Critical grazing angle for total external reflection

1. Premises and conventions

I want the largest grazing angle at which a flat surface in vacuum returns all the light that falls on it, expressed through the wavelength and through the number and response of the atoms.

I work in SI units with complex amplitudes and the time factor exp(−iωt); the physical field is the real part. The vacuum wavelength is λ, and k = 2π/λ = ω/c. The electron has charge −e and mass m. I measure the grazing angle θ from the surface, not from the normal, so that 0 < θ ≤ π/2. Angles in formulas are in radians. My premises are these.

P1. Vacuum fills z < 0 and the medium fills z > 0. The boundary is plane and sharp and carries no sheet of current. The medium is homogeneous, isotropic and non-magnetic, with n_a identical atoms per unit volume.

P2. The nuclei are fixed. The electrons of an atom respond as independent, non-relativistic, linear oscillators. Oscillator j has the resonance frequency ω_j ≥ 0, the damping rate γ_j ≥ 0 and the weight g_j > 0, which is the number of electrons assigned to it. An unbound electron is the case ω_j = 0.

P3. Each oscillator is driven by the macroscopic electric field at the position of its atom. I thus adopt the electric dipole approximation and take the local field equal to the macroscopic field.

P4. The incident light is a monochromatic plane wave, and no light comes from inside the medium. At its frequency the real part of the relative permittivity lies between 0 and 1.

I add the conditions of weak absorption and small index decrement at the steps that need them.

2. The response of one atom

By P2 and P3 the displacement ξ_j of oscillator j along the field E obeys

m (d²ξ_j/dt² + γ_j dξ_j/dt + ω_j² ξ_j) = −eE.   (1)

In the steady state each time derivative gives a factor −iω. The left side becomes m(ω_j² − ω² − iγ_jω)ξ_j, and so

ξ_j = eE / [m(ω² − ω_j² + iγ_jω)].

The dipole moment of the atom is the weighted sum d = −e Σ g_j ξ_j. I take out the factor that belongs to one free, undamped electron:

d = −[e²/(mω²)] f E,   f = Σ g_j ω²/(ω² − ω_j² + iγ_jω).   (2)

This defines the atomic scattering factor f as the dipole moment of the atom in units of that of a free electron. I write f = f1 − i f2. Multiplying the numerator and denominator of each term by the complex conjugate of the denominator gives

f1 = Σ g_j ω²(ω² − ω_j²)/D_j,   f2 = Σ g_j γ_j ω³/D_j,   (3)

with D_j = (ω² − ω_j²)² + γ_j²ω². With my sign convention f2 is non-negative, and it vanishes when all the damping rates vanish and ω is off the resonances. An oscillator driven above its resonance adds a positive amount to f1, and one driven below its resonance adds a negative amount. For f1 > 0, equation (2) says that the in-phase part of the dipole points against the field.

3. Permittivity and refractive index

The polarisation density is n_a d. The relative permittivity ε is defined by ε₀εE = ε₀E + n_a d, so equation (2) gives

ε = 1 − n_a e² f/(ε₀mω²).   (4)

I introduce the classical electron radius r_e = e²/(4πε₀mc²). Then e²/(ε₀m) = 4πr_e c², and with ω² = 4π²c²/λ² the factor multiplying n_a f becomes

e²/(ε₀mω²) = 4πr_e c² λ²/(4π²c²) = r_e λ²/π.

Separating real and imaginary parts, I have

ε = 1 − a + ib,   a = r_e n_a λ² f1/π,   b = r_e n_a λ² f2/π.   (5)

Premise P4 now reads 0 < a < 1, which requires f1 > 0. From equation (3), b ≥ 0.

I define the decrement δ and the absorption index β by n = √ε = 1 − δ + iβ, taking the root with positive real part. Squaring gives n² = (1 − δ)² − β² + 2iβ(1 − δ). Comparison with equation (5) yields

a = 2δ − δ² + β²,   b = 2β(1 − δ).   (6)

To invert these relations for small a and b, I expand the square root:

n = 1 − (a − ib)/2 − (a − ib)²/8 − …

Through second order this means δ = a/2 + (a² − b²)/8 and β = b/2 + ab/4. To first order,

δ ≈ r_e n_a λ² f1/(2π),   β ≈ r_e n_a λ² f2/(2π).   (7)

I carry a and b through the boundary problem, so that it needs no expansion in δ or β.

4. The waves on the two sides

I take the xz plane as the plane of incidence, so nothing depends on y. For my time factor, Maxwell's curl equations are

∇ × E = iωμ₀H,   ∇ × H = −iωε₀εE,

with ε replaced by 1 in the vacuum. They split into two independent sets. In s polarisation the electric field lies along y; I call it U, and the first equation gives H_x = [i/(ωμ₀)] ∂U/∂z. In p polarisation the magnetic field lies along y; I call that U, and the second equation gives E_x = −[i/(ωε₀ε)] ∂U/∂z. In each homogeneous region, eliminating the other field leaves ∇²U + k²εU = 0 for either polarisation.

The boundary conditions must hold at every x, so the incident, reflected and transmitted waves share the tangential wave number k cos θ. With the abbreviation S = sin θ and an incident wave of unit amplitude, I write

U = exp(ikx cos θ) [exp(ikSz) + r exp(−ikSz)]   for z < 0,
U = τ exp(ikx cos θ) exp(ikqz)   for z > 0.   (8)

Here r and τ are the reflected and transmitted amplitudes, and kq is the normal wave number in the medium. The wave equation in the medium demands cos²θ + q² = ε. With equation (5) this becomes

q² = ε − cos²θ = sin²θ − a + ib.   (9)

I write q = q′ + iq″. Because b ≥ 0, q² lies in the upper half of the complex plane or on the real axis, and it has a root with q′ ≥ 0 and q″ ≥ 0. I choose that root. The opposite one would grow with depth or bring light from inside the medium, against P4.

5. Matching at the boundary

By P1 the tangential components of E and H are continuous at z = 0. For s polarisation this makes U and ∂U/∂z continuous. For p polarisation it makes U and (1/ε) ∂U/∂z continuous. I treat both at once by setting

w = q for s polarisation,   w = q/ε for p polarisation.

Inserting the fields (8) into the two conditions gives

1 + r = τ,   S(1 − r) = wτ.   (10)

I substitute the first into the second, obtain S − Sr = w + wr, and solve:

r = (S − w)/(S + w),   τ = 2S/(S + w).   (11)

These are the Fresnel amplitudes. The incident and reflected waves travel in the same medium at the same grazing angle, so the reflectance is R = |r|². Since |S + w|² − |S − w|² = 4S Re w,

1 − R = 4S Re w / |S + w|².   (12)

To identify this quantity I evaluate the time-averaged Poynting flux along z, which is ½ Re(E_x H_y* − E_y H_x*), where the star denotes the complex conjugate. Just inside the medium it is |τ|² Re w/(2μ₀c) for s and |τ|² Re w/(2ε₀c) for p. For the incident wave the same expressions hold with S in place of |τ|² Re w. The fraction of the power that enters is therefore |τ|² Re w/S. By equation (11) this equals the right side of equation (12), so the reflected and entering powers add up to the incident power.

For the two polarisations I find

Re w = q′ (s),   Re w = [(1 − a)q′ + bq″]/|ε|² (p).   (13)

Both are non-negative, so S + w cannot vanish and R cannot exceed 1. Equation (12) then gives my criterion: total reflection, R = 1, is equivalent to Re w = 0.

6. The critical angle without absorption

I first set f2 = 0. Then b = 0, the permittivity 1 − a is real and positive, and q² = sin²θ − a is real. Its sign separates three cases.

For sin²θ > a, q is real and positive. So is w in either polarisation, a wave carries power into the medium, and R < 1.

For sin²θ = a, q and w vanish. Equation (11) gives r = 1, and the wave in the medium runs parallel to the surface.

For sin²θ < a, I have q = iκ with κ = √(a − sin²θ) > 0. Now w is purely imaginary in either polarisation. The numerator of r is the complex conjugate of its denominator, and R = 1.

The reflection is thus total for all grazing angles up to a critical angle θ_c, the same for s and p, given by

sin θ_c = √a = λ √(r_e n_a f1/π).   (14)

The light is turned back on the vacuum side, and in this sense the reflection is external. With β = 0, equation (6) gives 1 − a = (1 − δ)², so an equivalent statement is

cos θ_c = n = 1 − δ.   (15)

Below θ_c the field in the medium falls as exp(−kκz) and carries no mean power along z. Its amplitude drops by the factor exp(−1) over the depth

L = 1/(kκ) = λ/[2π √(a − sin²θ)].   (16)

This depth diverges as θ approaches θ_c. As θ tends to zero it falls to L₀ = λ/(2π√a) = 1/[2√(π r_e n_a f1)], in which the explicit factor λ has cancelled.

7. The form for small δ

Still with β = 0, I use 1 − cos θ_c = 2 sin²(θ_c/2) in equation (15) and get sin(θ_c/2) = √(δ/2). The series arcsin y = y(1 + y²/6 + …), taken at y = √(δ/2), gives

θ_c = 2 arcsin √(δ/2) = √(2δ) (1 + δ/12 + …).   (17)

The same series applied to equation (14) gives

θ_c = arcsin √a = √a (1 + a/6 + …).   (18)

For δ ≪ 1, which by equation (6) also means a ≈ 2δ ≪ 1, I keep the leading terms and reach the result

θ_c ≈ √(2δ) ≈ λ √(r_e n_a f1/π).   (19)

The leading relative corrections to the two forms are δ/12 and a/6. Their order is fixed as well: a = 2δ − δ² is less than 2δ, and arcsin y exceeds y for 0 < y ≤ 1, so

√a < √(2δ) < θ_c.

Both forms in equation (19) therefore underestimate the critical angle. They coincide when δ is replaced by its first-order value (7). According to equation (19), θ_c grows as the square root of n_a f1, and it is proportional to λ over any range of wavelengths in which f1 is constant.

8. What weak absorption has to mean

I now restore f2 > 0. The imaginary part of equation (9) is 2q′q″ = b, so q′ and q″ are both positive. By equation (13), Re w is then positive, and R < 1 at every angle in my range. The reflection is no longer total. I keep equation (14) as the definition of θ_c, which now marks the angle at which the real part of q² changes sign.

The missing power is absorbed. The mean power dissipated per unit volume is ½ ωε₀b|E|². For s polarisation |E|² = |τ|² exp(−2kq″z), whose integral over z > 0 is |τ|²/(2kq″). Dividing the dissipated power per unit area by the incident normal flux ½ ε₀cS gives b|τ|²/(2q″S) = |τ|²q′/S. This is again 1 − R from equation (12).

To find the parameter that controls the loss, I define

u = sin θ/sin θ_c,   η = b/a = f2/f1.

Dividing the numerator and denominator of r by √a gives, for s polarisation,

R_s = |u − √(u² − 1 + iη)|² / |u + √(u² − 1 + iη)|².   (20)

The material enters this curve through the angular scale sin θ_c and the ratio η. The size of the loss at a given u is thus set by f2/f1, and a small β does not by itself make it small.

Below the critical angle I expand to first order in b, under the condition b ≪ κ², that is η ≪ 1 − u². Then

q = iκ √(1 − ib/κ²) ≈ iκ + b/(2κ).

The numerator of equation (12) is already of first order, so I can evaluate the denominator at b = 0, where it is S² + κ² = a. This yields

1 − R_s ≈ 2Sb/(aκ) = 2ηu/√(1 − u²).   (21)

For p polarisation I also require b ≪ 1 − a. Equation (13) then gives Re w ≈ b(1 − a + 2κ²)/[2κ(1 − a)²], and the denominator is S² + κ²/(1 − a)². With κ² = a − S² I have 1 − a + 2κ² = 1 + a − 2S² and (1 − a)²S² + κ² = a[1 − (2 − a)S²]. Hence

1 − R_p ≈ [2ηu/√(1 − u²)] × {1 + a cos²θ/[1 − (2 − a) sin²θ]}.   (22)

For sin²θ < a the last denominator exceeds (1 − a)² and is positive. To this order p light therefore loses more than s light, and the ratio of the two losses tends to 1 as a tends to zero. At any fixed angle below θ_c both losses vanish in proportion to η.

At the critical angle itself κ = 0, so I return to equation (20). With u = 1 the root is √(iη) = (1 + i)√(η/2), and the squared moduli give

R_s(θ_c) = (1 − √(2η) + η)/(1 + √(2η) + η).   (23)

For small η the loss here is 2√(2η) to leading order, so it vanishes as the square root of η. The imaginary part of q² outweighs its real part in the zone |u² − 1| < η, which shrinks onto θ_c as η tends to zero. In that limit I recover the total reflection of section 6 up to the critical angle.

Equation (19) therefore gives the limit of nearly total reflection under premises P1 to P4 together with two conditions: weak absorption, f2 ≪ f1, and a small decrement, δ ≪ 1.

9. Numerical illustration: a grazing collector coating

For the setting of a ruthenium grazing collector at λ = 13.5 nm, I treat one patch of the mirror as a flat, semi-infinite model metal that obeys P1 to P4. I give it the assumed round parameters n_a = 70 atoms per nm³, f1 = 20 and f2 = 3. All the results below belong to this model and are not data for ruthenium.

With r_e = 2.818 × 10⁻¹⁵ m, equation (5) gives a = 0.2289 and b = 0.0343, and the absorption ratio is η = 0.15. The critical angle from equation (14) is

θ_c = 0.4988 rad = 28.6°.

For the comparison with equation (19) I set f2 = 0, as in section 7. The decrement is then δ = 1 − √(1 − a) = 0.1219, against the first-order value a/2 = 0.1144. The two small-angle forms are

√(2δ) = 0.4937 rad = 28.3°,
λ √(r_e n_a f1/π) = 0.4784 rad = 27.4°.

The critical angle exceeds the first by 1.04% and the second by 4.27%. The leading corrections in equations (17) and (18) are δ/12 = 1.02% and a/6 = 3.81%. The decay depth of the field amplitude at vanishing grazing angle is L₀ = 4.49 nm.

With the absorption restored, I evaluate R = |r|² from equations (9) and (11) without expansion:

θ = 5°:   u = 0.182,   R_s = 0.947,   R_p = 0.935
θ = 10°:   u = 0.363,   R_s = 0.891,   R_p = 0.867
θ = 20°:   u = 0.715,   R_s = 0.742,   R_p = 0.687
θ = θ_c:   u = 1,   R_s = 0.355,   R_p = 0.257
θ = 35°:   u = 1.199,   R_s = 0.083,   R_p = 0.027

At 5° the first-order formula (21) gives an s loss of 0.0556, against 0.0533 from the full expression. At θ_c the s reflectance is that of equation (23), and it is already below one half.

Restoring the absorption rounds off the total reflection of section 6, as I show by plotting $R_s$ and $R_p$ from equations (9) and (11) against the grazing angle, with λ = 13.5 nm, n_a = 70 atoms per nm³ and f1 = 20 held fixed. In the limit f2 → 0 both reflectances equal 1 up to θ_c = 28.6° and drop steeply beyond it. With f2 = 3 they fall from the smallest angles on, p lying below s, and at θ_c they are down to $R_s$ = 0.355 and $R_p$ = 0.257.

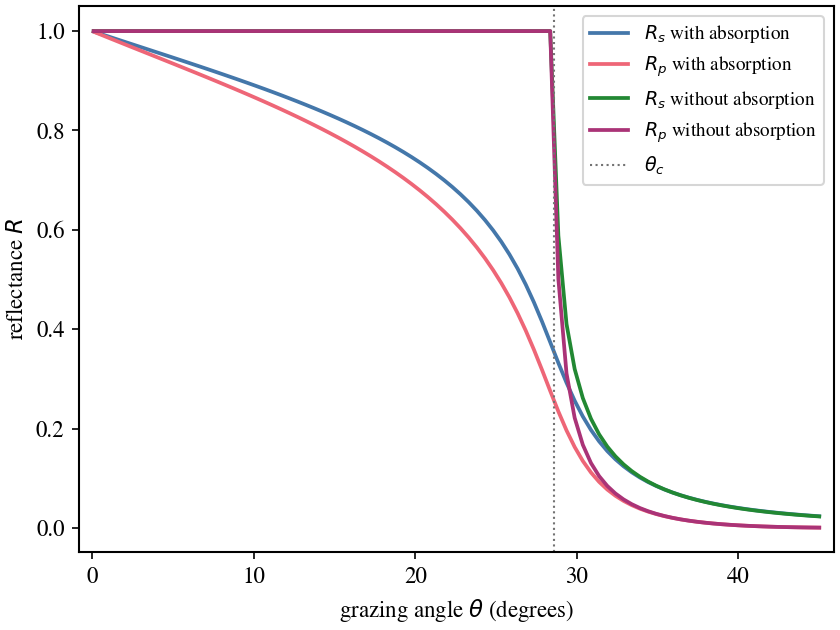

By equation (8), one reflection turns a ray through 2θ. Without absorption the model collector could turn rays through as much as 2θ_c = 57.2° with no loss. With absorption, and for unpolarised light, which I take as equal incoherent powers in s and p, the reflectance is (R_s + R_p)/2. The model coating then returns 87.9% of the power of a ray that it turns through 20°, and 30.6% of the power of a ray that meets it at the critical angle of 28.6°.